## Question: How much does parallel replica dynamics gain for adatom exchange on Al(100) once overheads count?

I want to simulate one isolated Al adatom on a flat Al(100) terrace at 400 K. It moves by exchange: it replaces one of its four nearest surface atoms, which emerges as the new adatom. My model has these parameters:

- assumed attempt frequency per exchange path: $\nu=$ 10 ps$^{-1}$
- assumed exchange barrier: $E=$ 0.35 eV
- assumed dephasing time per cycle: $a=$ 2 ps
- assumed serial correlation time per cycle: $b=$ 3 ps

I have $M=$ 64 replicas, each on its own identical set of processors.

1. What speed-up over a single molecular dynamics (MD) run should I expect?
2. What is the ceiling as $M\to\infty$?
3. How many replicas bring me to a fraction $f=$ 0.8 of that ceiling?

---

## Answer

**Conventions and premises.** I measure wall-clock time by the MD time that one replica integrates meanwhile, so a single MD run has speed-up 1. Each cycle has three stages:

- **Dephasing** takes wall-clock time $a$ and adds nothing to the simulated time.
- **Parallel stage:** $M$ independent, dephased replicas run until the first one escapes. Each escape time is exponentially distributed with rate $k$. Detection and communication take no time.
- **Serial stage:** the escaped replica runs on alone for a fixed time $b$. This stretch of trajectory is kept, including any further exchange in it.

All adatom sites are equivalent, so $k$ is the same in every cycle. The speed-up $S$ is the long-run ratio of simulated time to wall-clock time.

### The escape rate

Exchange is the only escape in this model, and the four paths are equivalent. With an Arrhenius rate for each path,

$$k=4\nu\,e^{-E/k_BT}.$$

Here $k_BT=$ 0.034469 eV, which gives $k=$ 1.56 ns$^{-1}$ and a mean residence time $1/k=$ 642.3 ps.

### The parallel stage

The probability that no replica has escaped by wall-clock time $t$ is

$$\left(e^{-kt}\right)^M=e^{-Mkt}.$$

The first escape therefore has the density $Mk\,e^{-Mkt}$ and the mean

$$\langle t\rangle=\int_0^\infty t\,Mk\,e^{-Mkt}\,dt=\frac{1}{Mk}.$$

All $M$ replicas contribute their time, so the simulated clock advances by $s=Mt$. The probability that this advance exceeds $s$ is $e^{-Mk(s/M)}=e^{-ks}$. This is the residence-time law of a single replica, with mean $1/k$.

### The whole cycle

| Stage | Mean wall-clock time | Value (ps) | Mean simulated time | Value (ps) |
|---|---|---|---|---|
| Dephasing | $a$ | 2.00 | 0 | 0 |
| Parallel | $1/(Mk)$ | 10.04 | $1/k$ | 642.3 |
| Serial | $b$ | 3.00 | $b$ | 3.0 |
| Sum | $1/(Mk)+a+b$ | 15.04 | $1/k+b$ | 645.3 |

The cycles are independent and identically distributed. By the law of large numbers, the ratio of total times tends to the ratio of the mean times:

$$S=\frac{1/k+b}{1/(Mk)+a+b}=\boxed{\frac{M(1+kb)}{1+Mk(a+b)}}$$

**Part 1.** The overhead term in the denominator is $Mk(a+b)=$ 0.498, a pure number because $k$ is an inverse time. The speed-up is **$S=$ 42.9** with 64 replicas.

### The ceiling

Differentiation gives

$$\frac{dS}{dM}=\frac{1+kb}{[1+Mk(a+b)]^2}>0,$$

so every added replica raises $S$. Its limit is

$$S_\infty=\lim_{M\to\infty}S=\frac{1+kb}{k(a+b)}.$$

**Part 2.** The ceiling is **$S_\infty=$ 129**. In this limit the parallel stage takes no wall-clock time, while each cycle still costs $a+b$.

### Replicas for a chosen fraction of the ceiling

Dividing the two results removes the factor $1+kb$:

$$\frac{S}{S_\infty}=\frac{Mk(a+b)}{1+Mk(a+b)}.$$

Setting this equal to $f$ and solving for $M$ gives

$$M_f=\frac{f}{1-f}\,\frac{1}{k(a+b)}.$$

**Part 3.** For $f=$ 0.8 this is $M_f=$ 513.8, so you need **514 replicas**. The speed-up per replica, $S/M$, is then 0.201, compared with 0.671 for your 64 replicas.

How far does the speed-up keep pace with the number of replicas? The plot shows $S$ against $M$ at 400 K, with $\nu=$ 10 ps$^{-1}$, $E=$ 0.35 eV, $a=$ 2 ps and $b=$ 3 ps held fixed, next to the overhead-free line $S=M$. The curve stays close to that line for few replicas, then bends away and flattens towards $S_\infty$, reaching the fraction $f=$ 0.8 of it at the marked 514 replicas.

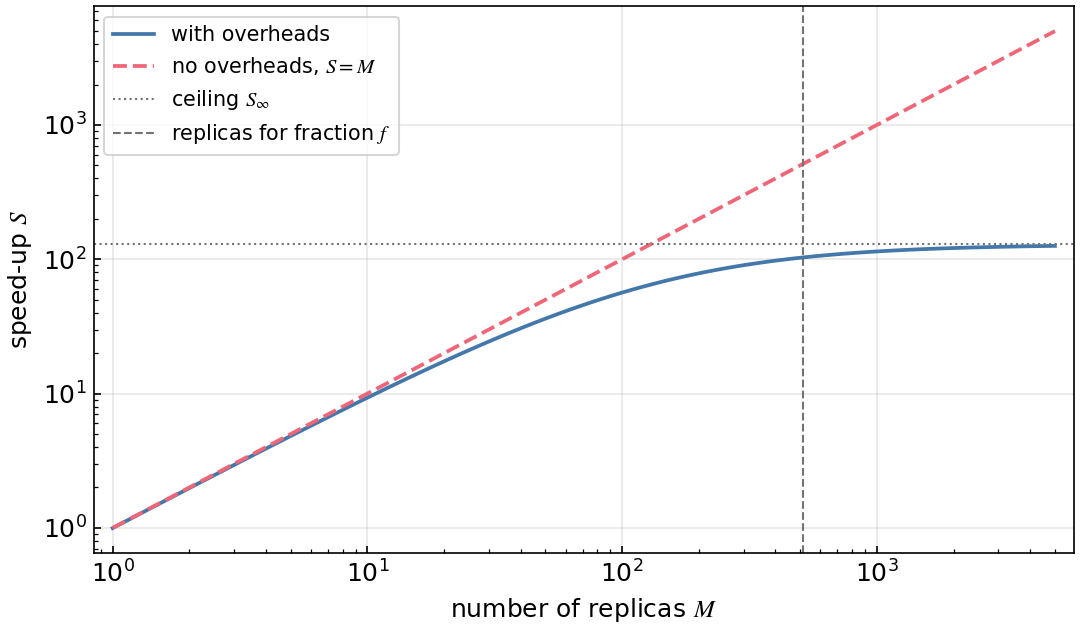

### Do not average the speed-up cycle by cycle

In a cycle whose parallel stage lasts $t$, the ratio of simulated to wall-clock time is

$$r(t)=\frac{Mt+b}{t+a+b}=M-\frac{Ma+(M-1)b}{t+a+b}.$$

For positive $a$ and $b$ this function is strictly concave in $t$. Jensen's inequality then gives $\langle r(t)\rangle<r(\langle t\rangle)=S$. With your numbers, $\langle r\rangle=$ 34.8, below $S=$ 42.9. The unweighted average counts short and long cycles equally, whereas the total run time weights each cycle by its wall-clock duration. To predict the length of a long run, use $S$.